## The quasi-static assumption in the relaxation of an isolated step

A step that exchanges adatoms with its two terraces relaxes at a rate that crosses over from $|q|^3$ to $q^2$ as the wavenumber $q$ of its deformation increases. The derivation of this law treats the adatom density as quasi-static: at each instant it is the stationary density belonging to the current shape of the step. We locate this assumption, remove it, and find the resulting changes in the relaxation rate and in the equilibrium correlation function.

### The model

The step lies at $y=h(x,t)$ between two semi-infinite terraces, with the upper terrace at $y<h$. Each atom of the crystal layer occupies an area $\Omega$. The step has stiffness $\tilde\beta$ and small slopes, so its deformation costs a free energy $\tfrac12\tilde\beta\int(\partial_x h)^2\,\mathrm{d}x$. The adatoms form an ideal two-dimensional gas with density $c$ and isotropic diffusivity $D$, and $c_0$ is their density in equilibrium with a straight step. There is no deposition, desorption or diffusion along the edge. All equations are linearised about the straight step.

The Gibbs–Thomson relation gives the density in equilibrium with the curved step,

$$c_{\rm eq}=c_0\left(1-\frac{\Omega\tilde\beta}{k_BT}\,\partial_x^2h\right).$$

With the same attachment coefficient $k$ on both sides, the currents per unit length into the step from the lower ($+$) and upper ($-$) terraces, and the step velocity, are

$$J_\pm=\pm\left(D\,\partial_yc+c_0\,\partial_th\right)_\pm=k\,(c_\pm-c_{\rm eq}),\qquad \partial_th=\Omega\,(J_++J_-).$$

The term $c_0\,\partial_th$ appears because the currents are counted in the frame of the moving step.

Take one mode, $h=h_q(t)\cos qx$ and $c=c_0+u(y,t)\cos qx$, with $q>0$ from here on. Define the even part of the density, $w(y,t)=\tfrac12[u(y,t)+u(-y,t)]$ for $y>0$. Adding the two currents cancels the terms $c_0\,\partial_th$ and leaves a closed problem,

$$\partial_tw=D\,(\partial_y^2-q^2)\,w, \tag{1}$$

$$\partial_th_q=2\Omega D\,\partial_yw\big|_{y=0}=k\left[2\Omega\,w\big|_{y=0}-\ell q^2h_q\right], \tag{2}$$

with $w\to0$ far from the step. It contains a capillary length and an attachment length,

$$\ell=\frac{2\Omega^2c_0\tilde\beta}{k_BT},\qquad d=\frac Dk .$$

For a profile $w\propto e^{-\kappa y}$, the second equality in (2) fixes the boundary value by $2\Omega\,w|_{y=0}=\ell q^2h_q/(1+\kappa d)$. The first then gives

$$\partial_th_q=-\Sigma(\kappa)\,h_q,\qquad \Sigma(\kappa)=\frac{D\ell q^2\kappa}{1+\kappa d}. \tag{3}$$

### Where the assumption enters

It remains to find $\kappa$ from (1). The quasi-static assumption deletes $\partial_tw$, so that $\kappa=q$ and the mode decays at the rate

$$\Gamma_0=\frac1{\tau_0}=\Sigma(q)=\frac{2\Omega^2c_0\tilde\beta q^2}{k_BT}\,\frac{kDq}{k+Dq}. \tag{4}$$

This is the crossover law. It tends to $D\ell q^3$ for $qd\ll1$, where diffusion limits the rate, and to $k\ell q^2$ for $qd\gg1$, where attachment does.

The deleted term has magnitude $\Gamma_0|w|$, and each retained term has magnitude $Dq^2|w|$. Their ratio is the expansion parameter,

$$\varepsilon=\frac{\Gamma_0}{Dq^2}=\frac{\ell q}{1+qd}<\frac{\ell}{d}.$$

It compares the time $1/Dq^2$ for diffusion over a distance $1/q$ with the relaxation time of the step.

### The first correction

Now keep $\partial_tw$ and seek a solution in which both $h_q$ and $w$ decay as $e^{-\Gamma t}$. Equation (1) requires $\Gamma=D(q^2-\kappa^2)$, while (3) requires $\Gamma=\Sigma(\kappa)$. With $z=\kappa/q$ and $\xi=qd$, the two conditions combine into

$$1-z^2=\frac{\ell q\,z}{1+\xi z}. \tag{5}$$

As $z$ goes from 0 to 1, the left side falls from 1 to 0 and the right side rises from 0. There is therefore one root in this interval. Since $\Sigma$ increases with $\kappa$ and $\kappa<q$, the step relaxes more slowly than (4) predicts. The adatom disturbance reaches farther onto the terraces than the stationary one, so a given excess density at the step drives a smaller current.

From (3) and (4), the fractional reduction of the rate is

$$1-\frac{\Gamma}{\Gamma_0}=\frac{1-z}{1+\xi z}=\frac{\ell q\,z}{(1+z)(1+\xi z)^2}, \tag{6}$$

where the second form uses (5). Because $z^2=1-\varepsilon\,\Gamma/\Gamma_0$, we have $z=1-\varepsilon/2+O(\varepsilon^2)$, and (6) gives

$$\boxed{\;\Gamma=\Gamma_0\left[1-\delta+O(\varepsilon^2)\right],\qquad \delta=\frac{\ell q}{2\,(1+qd)^2}\;} \tag{7}$$

To this order the relaxation time is lengthened by

$$\delta\,\tau_0=\frac{1}{2Dq^2\,(1+qd)},$$

a delay that is independent of the stiffness and of the adatom density.

The correction vanishes at both ends of the spectrum. For $qd\ll1$ it is $\ell q/2$, because the step rate falls as $q^3$ and the diffusion rate as $q^2$. For $qd\gg1$ it is $\ell/(2qd^2)$: although $\varepsilon$ approaches $\ell/d$, the rate $\Sigma$ becomes insensitive to $\kappa$. For $\ell<d$ we have $z^2>1-\ell/d>0$ at every $q$, so the full reduction (6) also vanishes at both ends, and both limiting power laws keep their coefficients. The maximum of $\delta$ lies at the crossover, $qd=1$, where

$$\delta_{\max}=\frac{\ell}{8d}=\frac{\Omega^2c_0\tilde\beta\,k}{4Dk_BT}.$$

Equation (6) also yields two bounds that include all orders in $\varepsilon$. The first follows from $z/(1+z)<1/2$. The second, for $\ell<d$, follows from $\xi z/(1+\xi z)^2\le1/4$ and $z^2>1-\ell/d$:

$$1-\frac{\Gamma}{\Gamma_0}<\frac{\ell q}{2},\qquad 1-\frac{\Gamma}{\Gamma_0}<\frac{\ell/d}{4\left(1+\sqrt{1-\ell/d}\right)}. \tag{8}$$

### The correlation function

The equilibrium fluctuations of the step are described by $C(t)=\langle h_q(t)h_q(0)\rangle/\langle h_q^2\rangle$. To quadratic order the free energy is a sum of a step term and an adatom term, so $h_q$ and $w$ are uncorrelated at equal times. By Onsager's regression principle for this linear system, $C(t)$ is the solution $h_q(t)$ of (1) and (2) that starts from $h_q=1$ and $w=0$.

The Laplace transform of (1), with variable $s$, again has an exponential profile, so (3) applies to the transforms:

$$\hat C(s)=\frac1{s+\Sigma(\kappa)},\qquad \kappa=\sqrt{q^2+s/D},\qquad \operatorname{Re}\kappa>0 .$$

The poles satisfy $\kappa^3d+\kappa^2+(\ell-d)q^2\kappa-q^2=0$. The three roots have sum $-1/d$ and product $q^2/d$. One is the positive root of (5). The other two have a negative sum and a positive product, hence negative real parts, and do not contribute.

The inverse transform consists of the pole at $s=-\Gamma$ and a branch cut along $s<-Dq^2$. Setting $\kappa=\pm ip$ on the two sides of the cut gives

$$C(t)=Ze^{-\Gamma t}+\frac2\pi\int_0^\infty\frac{\ell q^2p^2\,e^{-D(q^2+p^2)t}\,\mathrm{d}p}{(q^2+p^2)^2+p^2\left[\ell q^2-(q^2+p^2)d\right]^2}. \tag{9}$$

The residue, with $\kappa=qz$ taken from (5), is

$$Z=\left[1+\frac{\ell q^2}{2\kappa\,(1+\kappa d)^2}\right]^{-1}=1-\delta+O(\varepsilon^2).$$

Since $C(0)=1$, the integral in (9) carries the weight $1-Z$, which is $\delta$ to first order. Its integrand is positive, and it decays at least as fast as $e^{-Dq^2t}$. The same number $\delta$ therefore measures the reduction of the rate and the weight transferred to a fast transient.

The transient changes the initial slope. As $s\to\infty$, $\Sigma\to k\ell q^2$, so $-C'(0)=k\ell q^2=\Gamma_0(1+1/qd)$. At every wavenumber the decay begins at the attachment-limited rate, because the terraces are on average still undisturbed at $t=0$.

### Size for a model of a Si(001) step

Consider a Si(001) step at $T$ = 1100 K, followed by low-energy electron microscopy at wavelengths $2\pi/q$ from 100 nm to 3000 nm. We represent it by the isotropic model above with the following assumed parameters, so the results are those of the model:

- area per atom $\Omega$ = 0.15 nm²;
- adatom coverage $\Omega c_0$ = 0.02;
- stiffness $\tilde\beta$ = 0.1 eV/nm;
- diffusivity $D$ = 10⁸ nm²/s;
- attachment coefficient $k$ = 10⁶ nm/s.

These give $\ell$ = 0.00633 nm and $d$ = 100 nm, so that $\varepsilon$ stays below 6.33 × 10⁻⁵. The table lists the two ends of the wavelength range and the crossover.

| $2\pi/q$ (nm) | $qd$ | $\tau_0$ (s) | $1/Dq^2$ (s) | $\delta$ |
|---|---|---|---|---|
| 100 | 6.28 | 0.0464 | 2.53 × 10⁻⁶ | 3.75 × 10⁻⁶ |
| 628 | 1 | 3.16 | 1.00 × 10⁻⁴ | 7.91 × 10⁻⁶ |
| 3000 | 0.209 | 208 | 0.00228 | 4.53 × 10⁻⁶ |

At the crossover, the finite response time of the adatoms adds 2.50 × 10⁻⁵ s to a relaxation time of 3.16 s. By the second bound in (8), the fractional reduction of the rate, with all orders included, does not exceed about 7.9 × 10⁻⁶ at any wavelength.

The first bound in (8) contains neither $D$ nor $k$. With the assumed atomic area, coverage and stiffness, the quasi-static law (4) therefore overestimates the rate by a fraction of at most about 2.0 × 10⁻⁴ throughout the wavelength range, whatever values the two kinetic coefficients take.

A single maximum, at the crossover wavelength of 628 nm, marks the full reduction $1-\Gamma/\Gamma_0$ of (6), plotted against wavelength together with $\varepsilon$ and the two bounds (8) for $\ell$ = 0.00633 nm and $d$ = 100 nm. The reduction almost touches the second bound there and approaches the first at long wavelengths. At short wavelengths it falls again, although $\varepsilon$ rises towards $\ell/d$, because the attachment-limited rate is insensitive to the adatom profile.

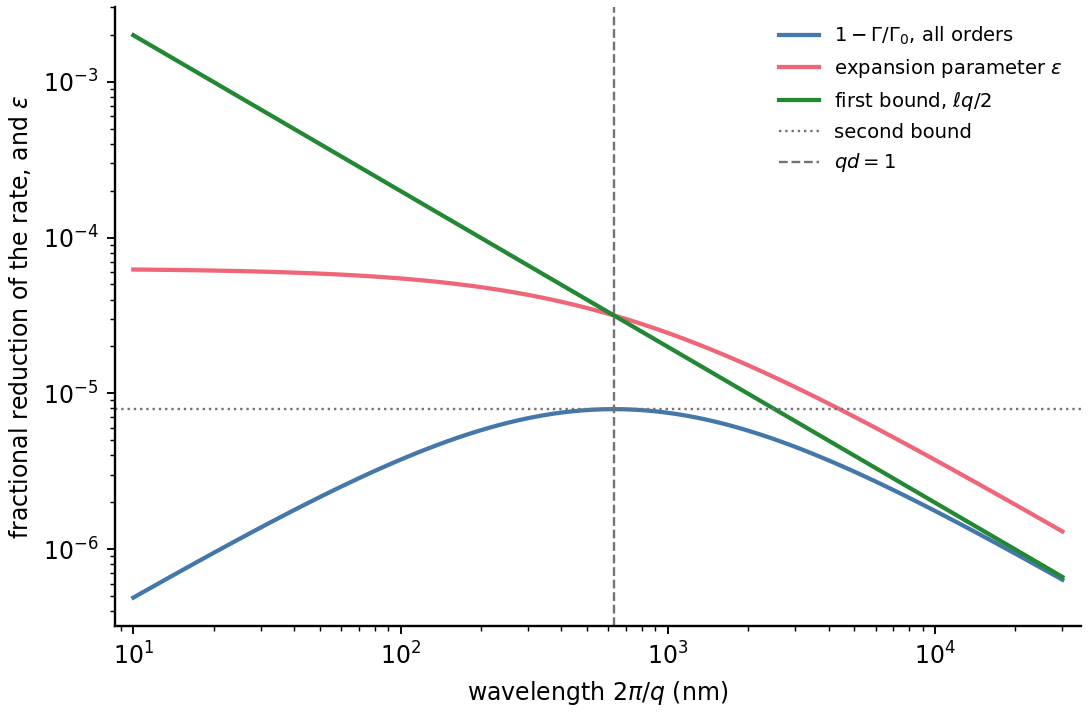

